# The Doniach–Šunjić line shape from the cumulant of a core hole

I want the photoemission line of a core level in a metal. I first find the distribution of the energy that the sudden creation of the hole leaves in the Fermi sea. I then convolve it with the lifetime Lorentzian and work out the maximum, the width and the tails of the result.

## Premises and conventions

I set $\hbar=1$, so that times are inverse energies, and I measure one-electron energies from the Fermi level. Complex powers and logarithms are taken on the principal branch, with the cut along the negative real axis.

1. **Core level.** One localized orbital, with energy $\varepsilon_c$ and annihilation operator $c$, is filled in the initial state. The temperature is zero.
2. **Sudden removal.** The photocurrent follows from the golden rule with a constant matrix element, and the outgoing electron does not interact with the system it leaves.
3. **Linear bosons.** The valence excitations are independent bosons $a_q$ of energy $\omega_q>0$. They couple linearly to the hole, with real constants $g_q$.
4. **Pair spectrum.** These bosons are the electron–hole pairs of the Fermi sea. The screened potential of the hole is static and scatters within independent channels $j$, each labelled by an orbital symmetry and a spin direction. Each channel has a constant density of states $\rho_j$ and a constant matrix element $V_j$. I cut off the squared coupling to pairs of energy $\omega$ with a factor $e^{-\omega/D}$, where $D$ is a parameter of the model.
5. **Lifetime.** The amplitude of the hole state decays as $e^{-\gamma t}$, with $\gamma>0$, whatever the state of the bosons. The probability therefore decays with the lifetime $1/(2\gamma)$.

Premises 1 and 3 give the Hamiltonian

$$
H=\varepsilon_c\,c^\dagger c+\sum_q\omega_q a_q^\dagger a_q+(1-c^\dagger c)\sum_q g_q\,(a_q+a_q^\dagger). \tag{1}
$$

With the core filled the coupling vanishes. The initial state $|0\rangle$ is then the filled core times the boson vacuum $|\mathrm{vac}\rangle$, and its energy is $\varepsilon_c$. I leave the lifetime out until the undamped spectrum is known.

## The final states

With the core empty, (1) becomes

$$
H_h=\sum_q\left[\omega_q a_q^\dagger a_q+g_q(a_q+a_q^\dagger)\right].
$$

The shifted operators $b_q=a_q+g_q/\omega_q$ obey the same commutation rules as the $a_q$. Completing the square gives

$$
H_h=\sum_q\omega_q b_q^\dagger b_q-\Delta,\qquad \Delta=\sum_q\frac{g_q^2}{\omega_q}. \tag{2}
$$

A final state $|f\rangle$ is thus a set of occupation numbers $n_q$ of the shifted oscillators. Its energy is $x_f-\Delta$, where $x_f=\sum_q n_q\omega_q\ge0$ is the energy left in the bosons and $\Delta$ is the relaxation energy.

I need the overlap of these states with the old vacuum. For one mode, $a|\mathrm{vac}\rangle=0$ means $b|\mathrm{vac}\rangle=(g/\omega)|\mathrm{vac}\rangle$. The state with $n$ quanta is $|n\rangle=(b^\dagger)^n|n{=}0\rangle/\sqrt{n!}$, so that

$$
\langle n|\mathrm{vac}\rangle=\frac{(g/\omega)^n}{\sqrt{n!}}\,\langle n{=}0|\mathrm{vac}\rangle .
$$

The squared overlaps must add up to one. This fixes the last factor and gives the Poisson weights

$$
|\langle n|\mathrm{vac}\rangle|^2=e^{-s}\,\frac{s^n}{n!},\qquad s=\frac{g^2}{\omega^2}. \tag{3}
$$

The modes are independent, so the weight of $|f\rangle$ is a product of such factors.

## The energy axis and the cumulant

Let $E_{\rm ph}$ be the photon energy, $\phi$ the work function and $K$ the kinetic energy of the electron just outside the surface. Energy conservation reads $\varepsilon_c+E_{\rm ph}=(x_f-\Delta)+(K+\phi)$, or

$$
K=K_0-x_f,\qquad K_0=E_{\rm ph}-E_B-\phi,\qquad E_B=-(\varepsilon_c+\Delta). \tag{4}
$$

The threshold $K_0$ belongs to the final state with no boson excited, and $E_B$ is the corresponding binding energy. My variable is $E=K-K_0$, the kinetic energy measured from threshold. **Energy left in the metal appears at negative $E$.**

By premise 2 the weight of a final state is $|\langle f|\mathrm{vac}\rangle|^2$. The undamped spectrum, normalized to unit area, is therefore $P(-E)$, with

$$
P(x)=\sum_f|\langle f|\mathrm{vac}\rangle|^2\,\delta(x-x_f).
$$

Its Fourier transform is the overlap of the old vacuum with itself after it has evolved in the presence of the hole:

$$
F(t)=\int dx\,P(x)\,e^{-ixt}=\langle\mathrm{vac}|e^{-i(H_h+\Delta)t}|\mathrm{vac}\rangle. \tag{5}
$$

For one mode the weights (3) give $\sum_n e^{-s}s^ne^{-in\omega t}/n!=\exp[s(e^{-i\omega t}-1)]$. Multiplying over the modes adds the exponents:

$$
F(t)=e^{C(t)},\qquad C(t)=\int_0^\infty d\omega\,\frac{\beta(\omega)}{\omega^2}\left(e^{-i\omega t}-1\right),\qquad \beta(\omega)=\sum_q g_q^2\,\delta(\omega-\omega_q). \tag{6}
$$

The same function determines the time-ordered core Green's function $G(t)=-i\langle0|T\,c(t)c^\dagger(0)|0\rangle$. The hole propagates at negative times, so for $t>0$ I write $G(-t)=i\langle0|c^\dagger e^{-iHt}c\,e^{iHt}|0\rangle=ie^{i(\varepsilon_c+\Delta)t}F(t)$. With $\Delta=\int d\omega\,\beta(\omega)/\omega$ this is

$$
G(-t)=i\,e^{i\varepsilon_ct}\exp\left[\int_0^\infty d\omega\,\frac{\beta(\omega)}{\omega^2}\left(e^{-i\omega t}+i\omega t-1\right)\right].
$$

The exponent is quadratic in the couplings, although I made no expansion in them. For the Hamiltonian (1) the cumulant series therefore stops at second order, and $\beta(\omega)$ fixes the whole undamped spectrum.

## The coupling to electron–hole pairs

In channel $j$ the hole potential lifts an electron from a filled level $\varepsilon<0$ to an empty level $\varepsilon'>0$ with amplitude $V_j$. By premise 4 each such pair is a boson with $\omega_q=\varepsilon'-\varepsilon$ and $g_q=V_j$. In the continuum limit the number of pairs per unit energy is

$$
\rho_j^2\int_{-\infty}^0 d\varepsilon\int_0^\infty d\varepsilon'\,\delta(\omega-\varepsilon'+\varepsilon)=\rho_j^2\int_{-\omega}^0d\varepsilon=\rho_j^2\,\omega ,
$$

because the filled level has to lie within $\omega$ of the Fermi level. I multiply by $V_j^2$, sum over the channels and attach the cutoff:

$$
\beta(\omega)=\alpha\,\omega\,e^{-\omega/D},\qquad \alpha=\sum_j(\rho_jV_j)^2=\sum_j\left(\frac{\delta_j}{\pi}\right)^2. \tag{7}
$$

Here $\delta_j=-\pi\rho_jV_j$ is the phase shift at the Fermi level in the first Born approximation. The pure number $\alpha$ is the singularity index, and I assume $0<\alpha<1$ from here on. The relaxation energy becomes $\Delta=\int_0^\infty\alpha\,e^{-\omega/D}d\omega=\alpha D$.

To fix $\alpha$ I count the screening charge to first order in $V_j$. To this order every level of channel $j$ shifts by $V_j$, so the channel gains $-\rho_jV_j=\delta_j/\pi$ electrons below the Fermi level. As a condition on the model I require this first-order charge to cancel the unit charge of the hole, $\sum_j\delta_j/\pi=1$. If $N\ge2$ channels share it equally, each has the Born phase shift $\delta_j=\pi/N$, and

$$
\alpha=N\cdot\frac1{N^2}=\frac1N. \tag{8}
$$

## The power-law edge

Inserting (7) into (6) leaves a factor $1/\omega$ in the integrand, which a time derivative removes:

$$
\frac{dC}{dt}=-i\alpha\int_0^\infty d\omega\,e^{-\omega(1/D+it)}=-\frac{i\alpha D}{1+iDt}.
$$

Since $C(0)=0$, integration gives

$$
C(t)=-\alpha\ln(1+iDt),\qquad F(t)=(1+iDt)^{-\alpha}. \tag{9}
$$

To invert (5) I use Euler's integral $\int_0^\infty x^{\alpha-1}e^{-px}dx=\Gamma(\alpha)\,p^{-\alpha}$, valid for $\mathrm{Re}\,p>0$. With $p=1/D+it$ its right side is $\Gamma(\alpha)D^\alpha F(t)$. By the uniqueness of the Fourier transform,

$$
P(x)=\frac{x^{\alpha-1}\,e^{-x/D}}{\Gamma(\alpha)\,D^\alpha}\quad(x>0),\qquad P(x)=0\quad(x<0). \tag{10}
$$

This distribution has unit area and the mean $\alpha D=\Delta$. The mean loss thus cancels the relaxation energy in (4), and the undamped spectrum has its centre of gravity at the unrelaxed position $K=E_{\rm ph}+\varepsilon_c-\phi$.

Equation (10) contains no delta function at $x=0$, and the weights (3) show why. The probability of exciting no boson is $\exp(-\sum_q s_q)$. If I keep the pairs above some lowest energy $\omega_0$, the sum is $\alpha\int_{\omega_0}^\infty e^{-\omega/D}d\omega/\omega$, which grows as $\alpha\ln(D/\omega_0)$. The probability therefore vanishes in proportion to $\omega_0^\alpha$ as $\omega_0\to0$. The sharp line is replaced by the integrable one-sided singularity $x^{\alpha-1}$.

## Convolution with the lifetime Lorentzian

Because $F(-t)=F(t)^*$, the inverse of (5) can be written as the real part of an integral over positive times. Premise 5 multiplies its integrand by $e^{-\gamma t}$, so the damped spectrum is

$$
I_D(E)=\frac1\pi\,\mathrm{Re}\int_0^\infty dt\;e^{-iEt-\gamma t}\,F(t).
$$

I insert (5) and exchange the two integrals, which converge absolutely. The time integral is $1/[\gamma+i(E+x)]$, and taking its real part gives

$$
I_D(E)=\int_0^\infty dx\,P(x)\,L(E+x),\qquad L(u)=\frac1\pi\,\frac{\gamma}{u^2+\gamma^2}. \tag{11}
$$

The Lorentzian $L$ has unit area and half width $\gamma$ at half maximum, so $I_D$ also has unit area.

I define the line shape $I(E)$ as the convolution of the pure power-law edge, obtained by dropping $e^{-x/D}$ from (10):

$$
I(E)=\frac1{\Gamma(\alpha)D^\alpha}\int_0^\infty dx\;x^{\alpha-1}L(E+x). \tag{12}
$$

I bound the difference between $I$ and $I_D$ in the next section. To evaluate (12), I introduce the complex energy

$$
z=E-i\gamma=r\,e^{-i\psi},\qquad r=\sqrt{E^2+\gamma^2},\qquad \psi=\frac\pi2-\arctan\frac E\gamma .
$$

Then $E=\gamma\cot\psi$ and $r=\gamma/\sin\psi$. The angle $\psi$ rises from $0$ to $\pi$ as $E$ falls from $+\infty$ to $-\infty$, so $z$ stays off the cut. In terms of $z$ the Lorentzian is $L(E+x)=\pi^{-1}\,\mathrm{Im}\,[1/(x+z)]$, and the integral I need is

$$
\int_0^\infty\frac{x^{\alpha-1}}{x+z}\,dx=\Gamma(\alpha)\,\Gamma(1-\alpha)\,z^{\alpha-1},\qquad 0<\alpha<1. \tag{13}
$$

For real $z>0$ the substitution $x=zv$ turns the left side into $z^{\alpha-1}$ times Euler's beta integral $B(\alpha,1-\alpha)=\Gamma(\alpha)\Gamma(1-\alpha)$. Both sides are analytic in the cut plane, so the identity theorem extends (13) to $z=E-i\gamma$. Taking the imaginary part, I find

$$
I(E)=\frac{\Gamma(1-\alpha)}{\pi D^\alpha}\,\mathrm{Im}\,z^{\alpha-1}=\frac{\Gamma(1-\alpha)}{\pi D^\alpha}\,\frac{\sin[(1-\alpha)\psi]}{r^{1-\alpha}}. \tag{14}
$$

This is positive, because $0<(1-\alpha)\psi<\pi$. Finally,

$$
(1-\alpha)\psi=\frac\pi2-\left[\frac{\pi\alpha}2+(1-\alpha)\arctan\frac E\gamma\right],
$$

which turns the sine into a cosine and gives the **Doniach–Šunjić line shape**:

$$
\boxed{\;I(E)=\frac{\Gamma(1-\alpha)}{\pi D^\alpha}\;\frac{\cos\left[\dfrac{\pi\alpha}{2}+(1-\alpha)\arctan\dfrac{E}{\gamma}\right]}{\left(E^2+\gamma^2\right)^{(1-\alpha)/2}}\;} \tag{15}
$$

The cutoff enters through the constant $D^{-\alpha}$, so the shape is set by $\alpha$ and $\gamma$. On an axis of binding energy $\varepsilon_b=E_{\rm ph}-\phi-K$ the same formula holds with $E=E_B-\varepsilon_b$.

## The error made by dropping the cutoff

For $x\ge0$ I have $0\le1-e^{-x/D}\le x/D$. All other factors in the integrands of (11) and (12) are positive, so

$$
0\le I(E)-I_D(E)\le\frac1{\Gamma(\alpha)D^{\alpha+1}}\int_0^\infty dx\;x^\alpha L(E+x).
$$

The identity $x/(x+z)=1-z/(x+z)$ gives $xL(E+x)=-\pi^{-1}\,\mathrm{Im}\,[z/(x+z)]$. I can therefore use (13) again:

$$
\int_0^\infty dx\;x^\alpha L(E+x)=-\frac{\Gamma(\alpha)\Gamma(1-\alpha)}{\pi}\,\mathrm{Im}\,z^\alpha=\frac{\Gamma(\alpha)\Gamma(1-\alpha)}{\pi}\,r^\alpha\sin(\alpha\psi).
$$

Dividing by (14) yields

$$
0\le\frac{I(E)-I_D(E)}{I(E)}\le\frac rD\,\frac{\sin(\alpha\psi)}{\sin[(1-\alpha)\psi]}. \tag{16}
$$

The ratio of sines is continuous and has finite limits at both ends of the range of $\psi$, so it is bounded for each $\alpha$. Equation (15) thus describes the model of premises 1 to 5, with $0<\alpha<1$, wherever $\sqrt{E^2+\gamma^2}\ll D$.

## Maximum, width and tails

**Maximum.** Since $dz/dE=1$, differentiation of (14) gives

$$
\frac{dI}{dE}=\frac{\Gamma(1-\alpha)}{\pi D^\alpha}\,(\alpha-1)\,\mathrm{Im}\,z^{\alpha-2}=-\frac{\Gamma(2-\alpha)}{\pi D^\alpha}\,\frac{\sin[(2-\alpha)\psi]}{r^{2-\alpha}}.
$$

The argument $(2-\alpha)\psi$ runs from $0$ to a value between $\pi$ and $2\pi$, so the slope has a single zero, at $\psi_m=\pi/(2-\alpha)$. The slope is negative for $\psi<\psi_m$, that is at higher $E$, and positive at lower $E$. The zero is therefore the maximum, and it lies at

$$
\boxed{\;E_m=\gamma\cot\frac{\pi}{2-\alpha}=-\gamma\tan\frac{\pi\alpha}{2(2-\alpha)}\;} \tag{17}
$$

Because $\pi/2<\psi_m<\pi$, $E_m$ is negative: the peak lies below the threshold in kinetic energy. To first order in $\alpha$ the shift is $-\pi\alpha\gamma/4$.

At the maximum $(1-\alpha)\psi_m=\pi-\psi_m$, so the sine in (14) equals $\sin\psi_m$. With $r=\gamma/\sin\psi_m$ the height is

$$
I(E_m)=\frac{\Gamma(1-\alpha)}{\pi\gamma}\left(\frac\gamma D\right)^\alpha(\sin\psi_m)^{2-\alpha}. \tag{18}
$$

**Width.** By (14) and (18), the line falls to half this height where

$$
(\sin\psi)^{1-\alpha}\,\sin[(1-\alpha)\psi]=\tfrac12(\sin\psi_m)^{2-\alpha}. \tag{19}
$$

The left side vanishes at $\psi=0$ and $\psi=\pi$ and is monotonic on each side of $\psi_m$. There are thus two roots, $\psi_+<\psi_m<\psi_-$, at the energies $E_\pm=\gamma\cot\psi_\pm$. The full width $E_+-E_-$ is $\gamma$ times a function of $\alpha$. The ratio of the half widths, $(E_m-E_-)/(E_+-E_m)$, is independent of $\gamma$.

**Tails.** For $E\to-\infty$ I put $\psi\to\pi$ in (14) and use the reflection formula $\Gamma(\alpha)\Gamma(1-\alpha)=\pi/\sin\pi\alpha$. For $E\to+\infty$ I use $\psi\simeq\gamma/E$. The two limits are

$$
I\simeq\frac{|E|^{\alpha-1}}{\Gamma(\alpha)D^\alpha}\quad(E\to-\infty),\qquad I\simeq\frac{\Gamma(2-\alpha)}{\pi D^\alpha}\,\frac{\gamma}{E^{2-\alpha}}\quad(E\to+\infty).
$$

The loss side recovers the undamped power law, while the tail above threshold is proportional to $\gamma$. For $\alpha\to0$ at fixed $E$, equation (14) becomes $\sin\psi/(\pi r)=L(E)$, the symmetric lifetime line.

**Area.** An antiderivative of $z^{\alpha-1}$ is $z^\alpha/\alpha$, and its imaginary part vanishes as $E\to+\infty$. The weight above a given energy is therefore

$$
W(E)=\int_E^\infty I(E')\,dE'=\frac{\Gamma(1-\alpha)}{\pi\alpha}\left(\frac rD\right)^\alpha\sin(\alpha\psi). \tag{20}
$$

It grows as $|E|^\alpha$ for $E\to-\infty$, so (15) has no finite total area. Since $I_D\le I$, the quantity $W(E)$ is an upper bound on the fraction of the normalized spectrum $I_D$ that lies above $E$.

## Numerical illustration: a model Pd 3d line

I model the $3d_{5/2}$ component emitted from a Pd(111) surface at a photon energy of 420 eV. I treat its sublevels as independent copies of the level in (1), so they share one normalized spectrum. The work function is the compiled value $\phi$ = 5.67 eV (Patra, 2017).

The other parameters are assumed: a threshold binding energy $E_B$ = 335 eV, a half width $\gamma$ = 0.15 eV, a cutoff $D$ = 5 eV, and equal screening by $N$ = 10 channels, namely five $d$ orbitals with two spin directions. The results below belong to this model.

Each channel has the Born phase shift 0.314 rad, and (8) gives $\alpha$ = 0.10. The relaxation energy is $\Delta$ = 0.50 eV, and the lifetime, with $\hbar$ restored, is $\hbar/(2\gamma)$ = 2.19 fs. By (4) the threshold lies at $K_0$ = 79.33 eV.

Equation (17) puts the maximum at $E_m$ = −12.4 meV, so the apparent binding energy exceeds $E_B$ by 12.4 meV. The height (18) is 1.59 eV$^{-1}$.

The roots of (19) are $E_+$ = 143 meV and $E_-$ = -198 meV. The full width is 341 meV, larger than the lifetime width $2\gamma$ = 300 meV by the factor 1.14. The half width on the loss side is 1.19 times that on the other side.

The table compares the closed form (15) with a numerical integration of (11), which keeps the cutoff, and lists the bound (16).

| $E/\gamma$ | $I$ (eV$^{-1}$) | $I_D$ (eV$^{-1}$) | $(I-I_D)/I$ (%) | Bound (%) |
|---|---|---|---|---|
| 2 | 0.3137 | 0.3116 | 0.678 | 0.767 |
| 0 | 1.577 | 1.570 | 0.449 | 0.475 |
| −2 | 0.5170 | 0.5040 | 2.51 | 2.66 |
| −8 | 0.1009 | 0.08550 | 15.2 | 17.4 |

Each difference lies within its bound, and at threshold it is below one per cent. At $E=-2\gamma$ the line (15) is 1.65 times as intense as at $E=+2\gamma$, where a Lorentzian centred on the threshold would give equal values. Equation (20) gives $W(-8\gamma)$ = 0.877, so at least 12 % of the model's spectral weight lies more than 1.2 eV below the threshold.

How much does the Fermi sea distort the lifetime line, and where does the cutoff matter? I plot $I$, $I_D$ and the Lorentzian $L$ on a logarithmic scale for $\alpha$ = 0.10, $\gamma$ = 0.15 eV and $D$ = 5 eV: the pairs lower the peak and raise a tail at negative $E$ that falls much more slowly than $L$. The closed form is barely distinguishable from $I_D$ around the peak and above threshold, but it lies increasingly above $I_D$ along the loss tail, where the difference reaches 15 % of $I$ at $E=-8\gamma$.

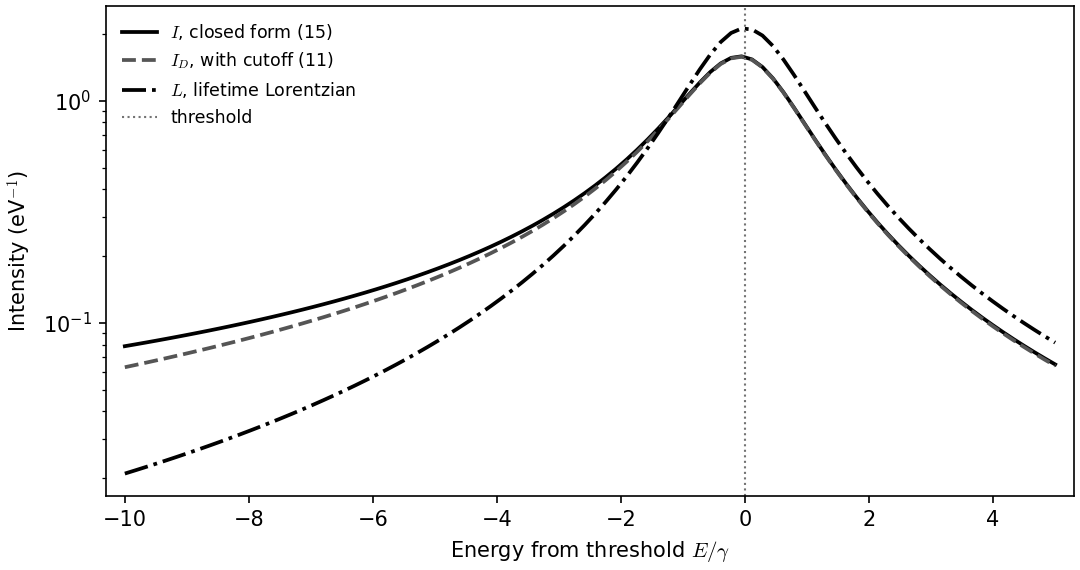

